# Appendix: Saturation of phosphorus incorporation with phosphine pressure

The surface of a growing silicon film has $n_s$ sites per unit area, and phosphorus occupies a fraction $\theta$ of them. $P$ is the phosphine partial pressure at the surface, $G$ the growth rate, and $C$ the number of phosphorus atoms per unit volume of grown film, whether electrically active or not. All concentrations refer to steady growth unless a transient is named.

## Problem 1. Coverage from adsorption and desorption

Phosphine dissociates on two empty neighbouring sites and leaves one phosphorus atom. Its hydrogen leaves so fast that hydrogen blocks no sites. Two neighbouring phosphorus atoms leave together as P$_2$ and do not return. Sites are occupied at random, and burial by the growing film is left out. Find the steady coverage.

**Solution.** With random occupation, a neighbouring pair is empty with probability $(1-\theta)^2$ and full with probability $\theta^2$. Let $k_aP$ be the number of phosphorus atoms adsorbed per site and time on an empty surface. Let $k_d$ be the number of P$_2$ molecules desorbed per site and time from a full surface. The number of neighbours per site is contained in both constants. Each molecule removes two atoms, so

$$\frac{d\theta}{dt}=k_aP(1-\theta)^2-2k_d\theta^2 .$$

The right side is positive at $\theta=0$ and negative at $\theta=1$. Its derivative with respect to $\theta$, $-2k_aP(1-\theta)-4k_d\theta$, is negative in between. There is therefore one steady coverage, and the surface approaches it from any starting coverage. Setting the rate to zero and taking the positive root gives

$$\frac{\theta}{1-\theta}=\sqrt{\frac{k_aP}{2k_d}}=\sqrt{\frac{P}{P_0}}\equiv u,\qquad P_0=\frac{2k_d}{k_a},$$

$$\theta=\frac{u}{1+u}.$$

The square root arises because adsorption and desorption both need a pair of sites, while the pressure enters the adsorption rate to first order. At $P=P_0$ half of the sites hold phosphorus.

## Problem 2. From surface density to doping

The segregation length $D$ is defined as the phosphorus density on the surface divided by the concentration in the film being formed. Take $D$ as independent of coverage. Express $C$ through $\theta$, and find what happens to the surface phosphorus when supply and desorption both stop while growth continues.

**Solution.** The surface density is $N=n_s\theta$, and the definition $D=N/C$ gives

$$C=\frac{n_s\theta}{D}.$$

When the film thickens by $dz$, it buries $C\,dz$ atoms per unit area. Without supply and desorption these atoms come from the surface layer alone:

$$\frac{dN}{dz}=-C=-\frac{N}{D},\qquad N(z)=N(0)\,e^{-z/D}.$$

Thus $D$ is the thickness over which the surface density falls by a factor $e$. The total amount buried is

$$\int_0^\infty \frac{N(0)}{D}e^{-z/D}\,dz=N(0),$$

so all the phosphorus initially on the surface ends up in the film. The same bookkeeping gives the burial rate per site during growth, which Problem 4 uses:

$$\frac{GC}{n_s}=\frac{G}{D}\,\theta .$$

## Problem 3. The doping law and its two limits

Combine the first two results. Find the limits at low and high pressure, the local exponent of the pressure dependence, and the pressure needed for a chosen fraction of the ceiling.

**Solution.** Substitution gives

$$\boxed{C=C_{\max}\frac{u}{1+u},\qquad C_{\max}=\frac{n_s}{D},\qquad u=\sqrt{P/P_0}}$$

For $u\ll1$ this becomes $C\simeq C_{\max}\sqrt{P/P_0}$. The square-root expression exceeds the full law by the factor $1+u$. For $u\gg1$ the concentration approaches $C_{\max}$, and the missing fraction is

$$1-\frac{C}{C_{\max}}=\frac{1}{1+u}.$$

Since $d\ln u/d\ln P=1/2$, the local exponent is

$$m=\frac{d\ln C}{d\ln P}=\frac{1}{2(1+u)}=\frac{1-\theta}{2}.$$

It falls from $1/2$ on an empty surface to zero on a full one. For a fraction $f=C/C_{\max}$, inversion gives

$$P=P_0\left(\frac{f}{1-f}\right)^2 .$$

Nine tenths of the ceiling thus requires 81 times $P_0$. Going from one tenth to nine tenths requires a pressure increase by a factor of 6561.

## Problem 4. When burial can be left out

Phosphorus also leaves the surface by burial. Add this loss to the balance of Problem 1 and find a sufficient condition for the boxed law to remain valid.

**Solution.** The steady balance is now

$$k_aP(1-\theta)^2=2k_d\theta^2+\frac{G}{D}\theta .$$

Division by $2k_d$ leaves one new dimensionless number:

$$u^2(1-\theta)^2=\theta^2+g\theta,\qquad g=\frac{G}{2k_dD}.$$

On $0\le\theta\le1$ the left side falls and the right side rises, so there is one solution. The quadratic equation $(u^2-1)\theta^2-(2u^2+g)\theta+u^2=0$ gives it as

$$\theta=\frac{2u^2}{2u^2+g+\sqrt{4u^2(1+g)+g^2}} .$$

Setting $g=0$ recovers $u/(1+u)$. To first order in $g$, write $\theta=\theta_0+\delta$ with $\theta_0=u/(1+u)$. The balance then gives

$$-2\left[u^2(1-\theta_0)+\theta_0\right]\delta=g\theta_0 .$$

The bracket equals $u$, and therefore

$$\frac{\delta}{\theta_0}=-\frac{g}{2u}.$$

For any $g>0$ this is a bound on the loss of coverage. The balance can be factored as

$$(1+u)(\theta_0-\theta)\left[u(1-\theta)+\theta\right]=g\theta .$$

The right side is positive, so $\theta<\theta_0$ and hence $u(1-\theta)>\theta$. The bracket then exceeds $2\theta$, which gives

$$\frac{\theta_0-\theta}{\theta_0}<\frac{g}{2u}.$$

The condition $g\ll2u$ is therefore sufficient for the boxed law. If $g\ll1$, three ranges follow:

- For $u\ll g$, $\theta\simeq u^2/g$, so the doping is proportional to $P$.
- For $g\ll u\ll1$, $\theta\simeq u$, so the doping is proportional to $\sqrt P$.
- For $u\gg1$, $\theta$ approaches 1, so the ceiling remains $n_s/D$.

The pressure for a desired coverage follows directly from the balance:

$$P=P_0\left(\frac{\theta}{1-\theta}\right)^2\left(1+\frac g\theta\right).$$

Burial raises the required pressure by the last factor.

## Problem 5. Temperature dependence of $P_0$

Let $k_d$ and $k_a$ follow Arrhenius laws with constant prefactors and activation energies $E_d$ and $E_a$, where $\Delta E=E_d-E_a>0$. Keep $n_s$ and $D$ fixed and leave out burial. Find how $P_0$ and the doping at fixed pressure change with temperature.

**Solution.** The ratio $2k_d/k_a$ is proportional to $\exp(-\Delta E/k_BT)$. From a reference temperature $T_r$ it changes as

$$P_0(T)=P_0(T_r)\exp\left[\frac{\Delta E}{k_B}\left(\frac1{T_r}-\frac1T\right)\right].$$

Hence $P_0$ increases with temperature. At fixed pressure, $d\ln u/dT=-\Delta E/(2k_BT^2)$, while $d\ln C/d\ln u=1/(1+u)=1-\theta$. The product is

$$\left(\frac{\partial\ln C}{\partial T}\right)_P=-(1-\theta)\frac{\Delta E}{2k_BT^2}.$$

Heating lowers the doping most strongly, in relative terms, on a sparsely covered surface. The ceiling stays fixed because $n_s$ and $D$ do.

## Problem 6. A model Si:P film at 750 °C

A model phosphorus-doped silicon film grows at 750 °C and 1 nm/s. The assumed parameters are:

| Parameter | Assumed value |
|---|---|
| Site density $n_s$ | 7 × 10¹⁴ cm$^{-2}$ |
| Segregation length $D$ | 20 nm |
| $P_0$ at 650 °C | 0.1 Pa |
| $\Delta E$ | 2 eV |
| $k_d$ at 750 °C | 5 s$^{-1}$ |

Find the ceiling, the doping at five phosphine pressures, and the pressure for a target of 10²⁰ cm$^{-3}$. Compare the doping at 1 Pa with that at 650 °C.

**Solution.** The ceiling is

$C_{\max}=n_s/D=$ 3.50 × 10²⁰ cm$^{-3}$.

The temperature law of Problem 5 gives

$P_0=$ 1.17 Pa at 750 °C,

which is 11.7 times its value at 650 °C. The burial number is $g=$ 0.00500. The table compares the boxed law with the full balance of Problem 4. The exponent $m$ belongs to the boxed law.

| $P$ (Pa) | $u$ | $C$, boxed law (cm$^{-3}$) | $C$, with burial (cm$^{-3}$) | $m$ |
|---|---|---|---|---|
| 0.01 | 0.0926 | 2.97 × 10¹⁹ | 2.89 × 10¹⁹ | 0.458 |
| 0.1 | 0.293 | 7.92 × 10¹⁹ | 7.86 × 10¹⁹ | 0.387 |
| 1 | 0.926 | 1.68 × 10²⁰ | 1.68 × 10²⁰ | 0.260 |
| 10 | 2.93 | 2.61 × 10²⁰ | 2.61 × 10²⁰ | 0.127 |
| 100 | 9.26 | 3.16 × 10²⁰ | 3.16 × 10²⁰ | 0.0488 |

Burial lowers the doping by 2.66 % at the lowest pressure and by 0.0270 % at the highest. The first pressure step multiplies the boxed-law doping by 2.67, and the last multiplies it by 1.21. A pure square-root law would give 3.16 for each of these tenfold steps. The decreasing gain shows the approach to the ceiling.

The target corresponds to $\theta=C/C_{\max}=$ 0.286. The boxed law requires

$P=P_0[\theta/(1-\theta)]^2=$ 0.187 Pa.

With burial, the factor $1+g/\theta$ raises this to 0.190 Pa.

For the temperature comparison, $D$ is held fixed and burial is left out at both temperatures. At 1 Pa the boxed law gives 2.66 × 10²⁰ cm$^{-3}$ at 650 °C and 1.68 × 10²⁰ cm$^{-3}$ at 750 °C. At the higher temperature and this pressure, the doping falls by 0.576 % per kelvin of further heating, by the derivative of Problem 5.

The larger $P_0$ thus moves the saturation curve to higher phosphine pressure without changing its ceiling. To keep the same coverage in the boxed law, the pressure must rise in proportion to $P_0$, here by the factor 11.7 between the two temperatures.

The plot below shows the boxed law against phosphine pressure at both temperatures, with $n_s=$ 7 × 10¹⁴ cm$^{-2}$ and $D=$ 20 nm held fixed and burial left out. On the logarithmic pressure axis the two curves have the same shape and approach the same ceiling. Each crosses half the ceiling at its own $P_0$, which is 0.1 Pa at 650 °C and 1.17 Pa at 750 °C.

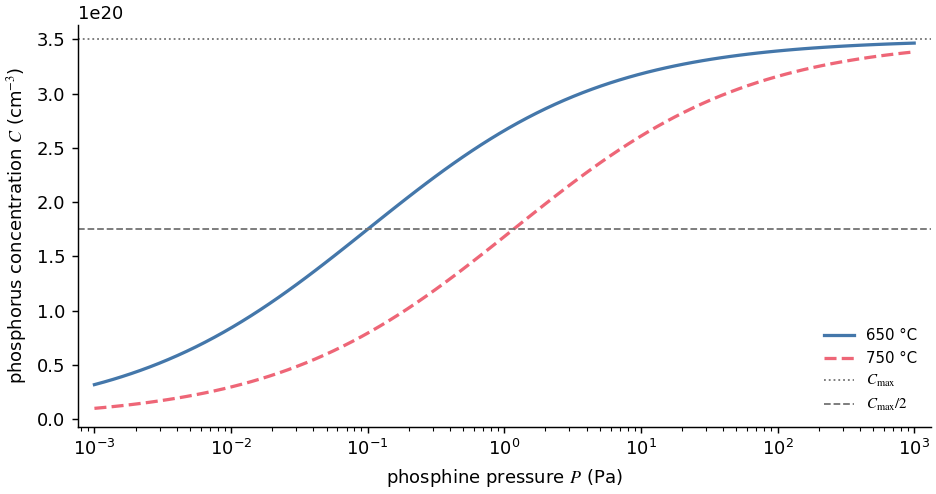

